# Reflected wall radiation in pyrometer-controlled growth

## Premises

A pyrometer views a wafer at one wavelength $\lambda$, with photon energy $h\nu=hc/\lambda$. We use Wien's form of the blackbody spectral radiance, $B(T)=C\exp(-h\nu/k_BT)$, with $C$ fixed by $\lambda$ and $h\nu\gg k_BT$. The instrument converts the received radiance $L$ to an apparent temperature using an emissivity setting $e_s$. The controller holds this reading at the setpoint $T_s$:

$$L=e_sB(T_s).\tag{1}$$

We model hydrogen-limited silicon epitaxy from SiH₄ by a growth rate proportional to the hydrogen desorption rate of a saturated surface, $G=G_0\exp(-E/k_BT)$. Here $T$ is the true wafer temperature, and $G_0$ and $E>0$ are constants. Both $G$ and $B$ are exponentials in $1/T$, so with $G_s=G(T_s)$,

$$\frac{G}{G_s}=\left[\frac{B(T)}{B(T_s)}\right]^n,\qquad n=\frac{E}{h\nu}.\tag{2}$$

## Where the assumption enters

The assumption examined here is that **the pyrometer receives the wafer's own emission and nothing else**: $L=eB(T)$, where $e$ is the true spectral emissivity. Equation (1) then gives $B(T)/B(T_s)=e_s/e$, and (2) becomes the power law

$$\frac{G}{G_s}=\left(\frac{e_s}{e}\right)^n.\tag{3}$$

## Dropping it

Take the wafer to be opaque and specular, with $e<1$. By Kirchhoff's law its reflectance along the viewing direction is $1-e$. Let the reflected line of sight end on a black wall at temperature $T_w$, through transparent gas, with no background subtraction in the instrument. Then

$$L=eB(T)+(1-e)B(T_w).$$

Define

$$b=\frac{B(T_w)}{B(T_s)}=\exp\left[-\frac{h\nu}{k_B}\left(\frac1{T_w}-\frac1{T_s}\right)\right],\qquad x=\frac{(1-e)\,b}{e_s}.$$

By (1), $x$ is the reflected fraction of the signal, and the controller can reach its setpoint provided $x<1$. The wafer supplies the remainder, $eB(T)=(1-x)\,e_sB(T_s)$. Substituting in (2) and expanding gives

$$\frac{G}{G_s}=\left(\frac{e_s}{e}\right)^n(1-x)^n=\left(\frac{e_s}{e}\right)^n\left[1-nx+\frac{n(n-1)}{2}x^2-\dots\right].\tag{4}$$

The first relative correction to (3) is therefore $-nx$. It is negative because the controller counts reflected light as emission and holds the wafer cooler than it would without the reflection.

For $e<e_s$, reflection cancels the emissivity error when $e_s(1-x)=e$, that is, at $b=(e_s-e)/(1-e)$. The corresponding wall temperature $T_w^*$ obeys

$$\frac1{T_w^*}=\frac1{T_s}+\frac{k_B}{h\nu}\ln\frac{1-e}{e_s-e}.\tag{5}$$

## Size of the correction

At a wavelength of 900 nm the photon energy is 1.38 eV. We assume the model parameters $E$ = 2.0 eV, $T_s$ = 900 K, $e_s$ = 0.65 and $e$ = 0.60, and the three wall temperatures in the table. The results belong to this model.

The exponent is $n$ = 1.45. Without reflection the wafer runs 4.1 K above the setpoint, and (3) gives $G/G_s$ = 1.123.

| $T_w$ (K) | $x$ | First correction $-nx$ (%) | Full correction $(1-x)^n-1$ (%) | $G/G_s$ from (4) |
|---|---|---|---|---|
| 700 | 0.00385 | −0.558 | −0.558 | 1.117 |
| 800 | 0.0668 | −9.70 | −9.55 | 1.016 |
| 850 | 0.216 | −31.4 | −29.8 | 0.788 |

With the wall at 700 K, reflection removes less than a tenth of the rate error $G/G_s-1$ predicted by (3). At 800 K it removes more than half. By (5) the error vanishes at $T_w^*$ = 806 K. For a hotter wall, (3) has the wrong sign: it predicts growth faster than $G_s$, while (4) gives growth slower than $G_s$.

The growth rate from (4) stays close to the constant value of (3) for a cool wall, then falls ever more steeply and crosses $G_s$ at $T_w^*$. The curves show $G/G_s$ against $T_w$ at fixed $T_s$ = 900 K, $e_s$ = 0.65, $e$ = 0.60 and $n$ = 1.45. Keeping only the first correction $-nx$ follows the full result closely through the crossing and slightly overstates the drop for the hottest walls.

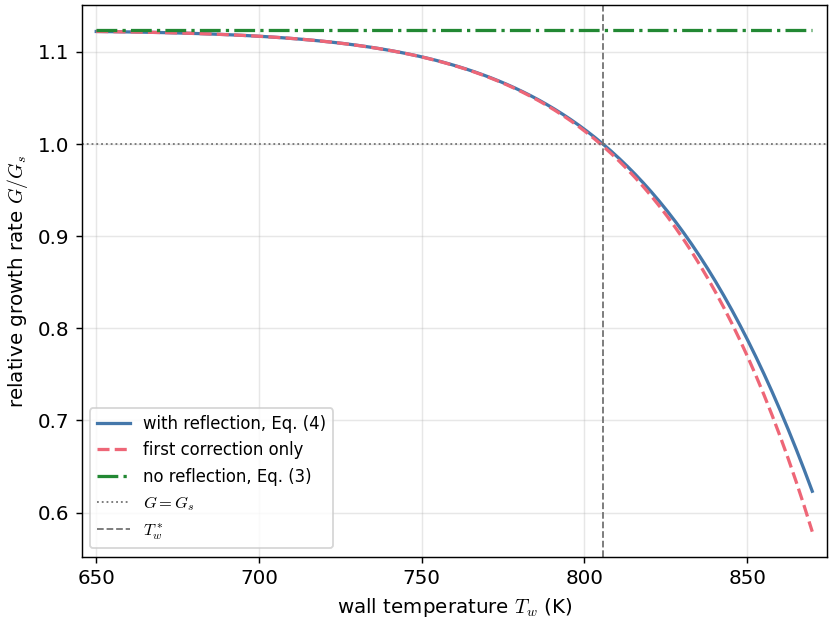

